# Longest refresh interval with single-error-correcting words

## Problem (30 marks)

A DRAM module stores $M$ code words of $n\ge 2$ bits, one bit per cell. The refresh interval $T$ is the time between two successive restorations of the same cell. A bit is called lost if it reads wrong at the end of the interval. Each cell loses its bit with probability

$$p(T)=\left(\frac{T}{T_0}\right)^{b},\qquad b>0,\quad 0\le T\le T_0,$$

and the cells of a word do so independently. The following conventions hold throughout.

- Every bit is correct at the start of the interval.
- With correction, a word with one lost bit is restored, whichever bit it is. A word with two or more lost bits counts as uncorrectable.
- Without correction, a word with one or more lost bits counts as faulty.
- The number $q$ is the allowed expected number of uncorrectable words (with correction) or faulty words (without correction) at the end of one interval. It satisfies $0<q\ll M$.

**(a)** Derive the longest interval with and without correction by counting the lost bits in a word. (10 marks)

**(b)** Derive both intervals again from the distribution of the cells' retention times. (10 marks)

**(c)** Evaluate the results for a module with 72-bit code words. (6 marks)

**(d)** State what each route assumes. (4 marks)

**Answer to be reached.** To leading order in $np$, the intervals with correction, $T_c$, and without correction, $T_u$, are

$$T_c=T_0\left[\frac{2q}{M\,n(n-1)}\right]^{1/(2b)},\qquad T_u=T_0\left[\frac{q}{M\,n}\right]^{1/b}.$$

## (a) First route: counting lost bits

### Step 1. Probability that a word is uncorrectable (3 marks)

The number of lost bits in a word is the number of successes in $n$ independent trials of probability $p$. It therefore has the binomial distribution, and the probability of two or more lost bits is

$$P_2=\sum_{k=2}^{n}\binom{n}{k}p^k(1-p)^{n-k}=1-(1-p)^n-np(1-p)^{n-1}.$$

### Step 2. Bounds and leading term (3 marks)

A word is uncorrectable if at least one pair of its cells has lost both bits. There are $\binom n2$ pairs, and each loses both bits with probability $p^2$. The probability of a union does not exceed the sum of the probabilities, so

$$P_2\le\binom n2p^2 .$$

The term $k=2$ of the sum gives a lower bound, because the other terms are not negative. With Bernoulli's inequality $(1-p)^{n-2}\ge 1-(n-2)p$ this becomes

$$P_2\ge\binom n2p^2(1-p)^{n-2}\ge\binom n2p^2\,[1-(n-2)p].$$

The ratio of $P_2$ to $\binom n2p^2$ thus lies between $1-(n-2)p$ and $1$. For $np\ll1$ the leading term is

$$P_2\simeq\frac{n(n-1)}{2}\,p^2 .$$

The condition is on $np$, the expected number of lost bits per word, and is stricter than $p\ll1$.

### Step 3. Expected number in the module and solution for the interval (2 marks)

Expectation is additive, so the expected number of uncorrectable words is $U_c=MP_2$. With the leading term and the given $p(T)$,

$$U_c(T)\simeq\frac{M\,n(n-1)}{2}\left(\frac{T}{T_0}\right)^{2b}.$$

This expression rises with $T$. The longest interval that respects $U_c\le q$ is therefore found from $U_c=q$:

$$\left(\frac{T_c}{T_0}\right)^{2b}=\frac{2q}{M\,n(n-1)}\quad\Longrightarrow\quad T_c=T_0\left[\frac{2q}{M\,n(n-1)}\right]^{1/(2b)}.$$

The loss probability of a cell at this interval is

$$p_c=p(T_c)=\sqrt{\frac{2q}{M\,n(n-1)}}.$$

It follows that

$$(n-2)\,p_c=\frac{n-2}{\sqrt{n(n-1)}}\sqrt{\frac{2q}{M}}<\sqrt{\frac{2q}{M}},$$

so the premise $q\ll M$ secures the leading-order step. The upper bound of Step 2 adds that the full binomial expectation at $T_c$ does not exceed $q$. The formula errs on the safe side.

### Step 4. The case without correction (1 mark)

A word is faulty with probability $P_1=1-(1-p)^n$. The first two Bonferroni inequalities give

$$np-\binom n2p^2\le P_1\le np ,$$

hence $P_1\simeq np$ for $np\ll1$. Setting $Mnp=q$ gives

$$p_u=\frac{q}{Mn},\qquad T_u=T_0\left[\frac{q}{M\,n}\right]^{1/b}.$$

### Step 5. Size of the first neglected term (1 mark)

The terms $k=2$ and $k=3$ of the binomial sum contain all contributions up to $p^3$. Since $\binom n3=\binom n2\,(n-2)/3$,

$$P_2=\binom n2p^2\left[1-(n-2)p+\frac{n-2}{3}p+O(p^2)\right]=\binom n2p^2\left[1-\frac{2(n-2)}{3}p+O(p^2)\right].$$

The condition $MP_2=q$ now reads $p^2[1-\tfrac23(n-2)p]=p_c^2$ to this order, which gives $p=p_c[1+\tfrac13(n-2)p_c]$. Because $T$ is proportional to $p^{1/b}$, the interval $T_{\rm full}$ that solves the full binomial condition is

$$T_{\rm full}=T_c\left[1+\frac{(n-2)\,p_c}{3b}+O(p_c^2)\right].$$

## (b) Second route: the second-shortest retention time

### Step 1. Restating failure as an event in time (2 marks)

Give each cell a retention time $\tau$. The bit is lost at the end of an interval $T$ if $\tau\le T$, and is kept if $\tau>T$. The given loss probability is then the cumulative distribution of $\tau$:

$$F(t)=\left(\frac{t}{T_0}\right)^b,\qquad f(t)=\frac{dF}{dt}=\frac{b\,t^{b-1}}{T_0^{\,b}},\qquad 0<t\le T_0 .$$

Order the $n$ retention times of a word as $\tau_{(1)}<\tau_{(2)}<\dots<\tau_{(n)}$. Ties have probability zero because $\tau$ has a density. The code repairs the loss at $\tau_{(1)}$. A word is uncorrectable at the end of the interval exactly when $\tau_{(2)}\le T$.

### Step 2. Density of the second-shortest time (3 marks)

For $\tau_{(2)}$ to lie between $t$ and $t+dt$, three things must happen together:

1. One cell has its retention time in this element. There are $n$ choices of the cell, each with probability $f(t)\,dt$.
2. One of the remaining $n-1$ cells has a shorter time, with probability $F(t)$ for each choice.
3. The other $n-2$ cells have longer times, with probability $[1-F(t)]^{n-2}$.

The two selected cells have different roles, the later and the earlier loss, so no arrangement is counted twice. The density of $\tau_{(2)}$ is

$$g_2(t)=n(n-1)\,F(t)\,f(t)\,[1-F(t)]^{n-2}.$$

### Step 3. Integration over the interval (3 marks)

The expected number of uncorrectable words is

$$U_c(T)=M\int_0^T g_2(t)\,dt .$$

On the range of integration the last factor of $g_2$ obeys

$$1-(n-2)F(T)\le[1-F(T)]^{n-2}\le[1-F(t)]^{n-2}\le1 .$$

For $nF(T)\ll1$ it is replaced by 1 at leading order. The remaining integral is elementary:

$$\int_0^T F f\,dt=\frac{b}{T_0^{\,2b}}\int_0^T t^{2b-1}\,dt=\frac{b}{T_0^{\,2b}}\,\frac{T^{2b}}{2b}=\frac12\left(\frac{T}{T_0}\right)^{2b}.$$

Therefore

$$U_c(T)\simeq\frac{M\,n(n-1)}{2}\left(\frac{T}{T_0}\right)^{2b}.$$

In this route the factor $\tfrac12$ comes from the time integral. It expresses that the first loss must precede the second.

### Step 4. Solution for the interval (1 mark)

The density $g_2$ is not negative, so $U_c$ does not fall as $T$ grows, and the limit is reached at $U_c=q$. Solving the leading-order expression for $T$ gives

$$T_c=T_0\left[\frac{2q}{M\,n(n-1)}\right]^{1/(2b)}.$$

### Step 5. The case without correction (1 mark)

Now the shortest time decides. One of $n$ cells has its retention time in the element $dt$, and the other $n-1$ cells have longer times:

$$g_1(t)=n\,f(t)\,[1-F(t)]^{n-1}.$$

With the last factor again replaced by 1,

$$U_u(T)=M\int_0^T g_1\,dt\simeq Mn\int_0^T f\,dt=Mn\left(\frac{T}{T_0}\right)^b .$$

Setting $U_u=q$ gives

$$T_u=T_0\left[\frac{q}{M\,n}\right]^{1/b}.$$

Both intervals agree with those of the first route.

## (c) Evaluation for the module

### Data

The model module holds $M=2^{30}$ words, that is 1073741824 words, of $n=$ 72 bits. The allowed expected number is $q=$ 0.01. The exponent $b=$ 4 and the time scale $T_0=$ 30 s are assumed parameters. The intervals below are therefore results of the model.

### Intervals (3 marks)

| Quantity | Without correction | With correction |
|---|---|---|
| Loss probability allowed per cell | 1.29 × 10⁻¹³ | 6.04 × 10⁻⁸ |
| Longest refresh interval in ms | 18.0 | 470 |
| Power of $T$ in the expected number | $b$ | $2b$ |

With correction, the expected number of lost bits per word is $np_c=$ 4.35 × 10⁻⁶, which satisfies the condition $np\ll1$. By Step 5 of the first route, the full binomial condition would lengthen the corrected interval by the relative amount $(n-2)p_c/(3b)=$ 3.5 × 10⁻⁷.

Without correction the expected number of faulty words reaches the allowed $q=$ 0.01 at 18.0 ms, whereas with correction the expected number of uncorrectable words reaches it only at 470 ms. Both numbers are plotted to leading order against the refresh interval on logarithmic axes, with $M=2^{30}$, $n=$ 72, $b=$ 4 and $T_0=$ 30 s held fixed. The line with correction lies lower over the whole range shown but is twice as steep.

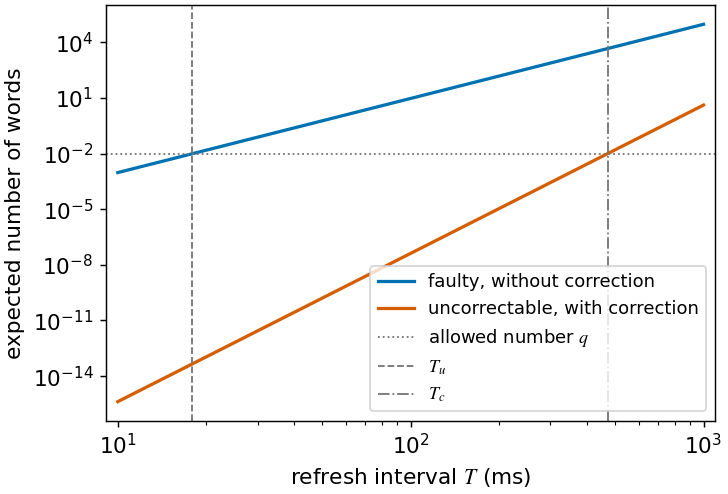

### Gain in interval (2 marks)

Dividing the two results gives

$$G=\frac{T_c}{T_u}=\left[\frac{2q}{Mn(n-1)}\cdot\frac{M^2n^2}{q^2}\right]^{1/(2b)}=\left[\frac{2Mn}{q(n-1)}\right]^{1/(2b)} .$$

The time scale $T_0$ cancels. For the model module $G=$ 26.1.

If one refresh pass over the module takes the same energy $E_r$ at either interval, the mean refresh power is $E_r/T$. Correction then reduces this power by the factor $G$. The energy of encoding and decoding is not part of $E_r$.

The gain grows with the module. At fixed $n$, $q$ and $b$, doubling $M$ multiplies $T_u$ by $2^{-1/b}=$ 0.841 and $T_c$ by $2^{-1/(2b)}=$ 0.917.

### Load on the code (1 mark)

At the corrected interval the expected number of lost bits in the whole module is

$$Mn\,p_c=\sqrt{\frac{2qMn}{n-1}},$$

which is 4670 for the model module. To leading order this is also the number of words that would be faulty at $T_c$ if correction were switched off. The allowed number is $q=$ 0.01, so the interval $T_c$ depends on the code being active.

### Marking note

An answer that counts each pair of cells twice has $n(n-1)p^2$ in place of $\tfrac12n(n-1)p^2$. Its interval is too short by the factor $2^{1/(2b)}$, here 1.09. Such an answer loses the marks for Step 2 of the first route, and the later steps are marked on the value carried forward.

## (d) What each route assumes

### Shared premises (2 marks)

- The cells of one word lose their bits independently and with the same probability.
- All bits are correct at the start of the interval, and the word is judged at its end.
- One lost bit per word is corrected, and two or more are not.
- The allowed number satisfies $q\ll M$, which makes the neglected factors close to 1.
- The power law holds at the intervals $T_c$ and $T_u$ that are calculated from it.

Independence between different words is not needed in either route, because the expectation of a sum is the sum of the expectations even for dependent words. Markov's inequality then also holds without it: the probability of at least one uncorrectable word at the end of the interval does not exceed the expected number of such words, and hence does not exceed $q$ at $T_c$.

### First route (1 mark)

The count uses the loss probability at the one interval considered. It needs no history of the loss within the interval. It also does not require that a cell which fails at one interval fails at every longer one. The loss events may be drawn anew in each interval, provided that every interval starts with correct bits.

### Second route (1 mark)

Each cell has a definite retention time, so a bit lost at one interval is lost at every longer interval. The retention times within a word are independent draws from one distribution with a density.

The integration was carried out with the power law from zero to $T$. The count itself needs less: the substitution $u=F(t)$ turns $\int_0^TFf\,dt$ into $\int_0^{F(T)}u\,du=F(T)^2/2$ for every differentiable $F$ with $F(0)=0$. The power law is then needed at the last step, where $F(T)$ is solved for $T$.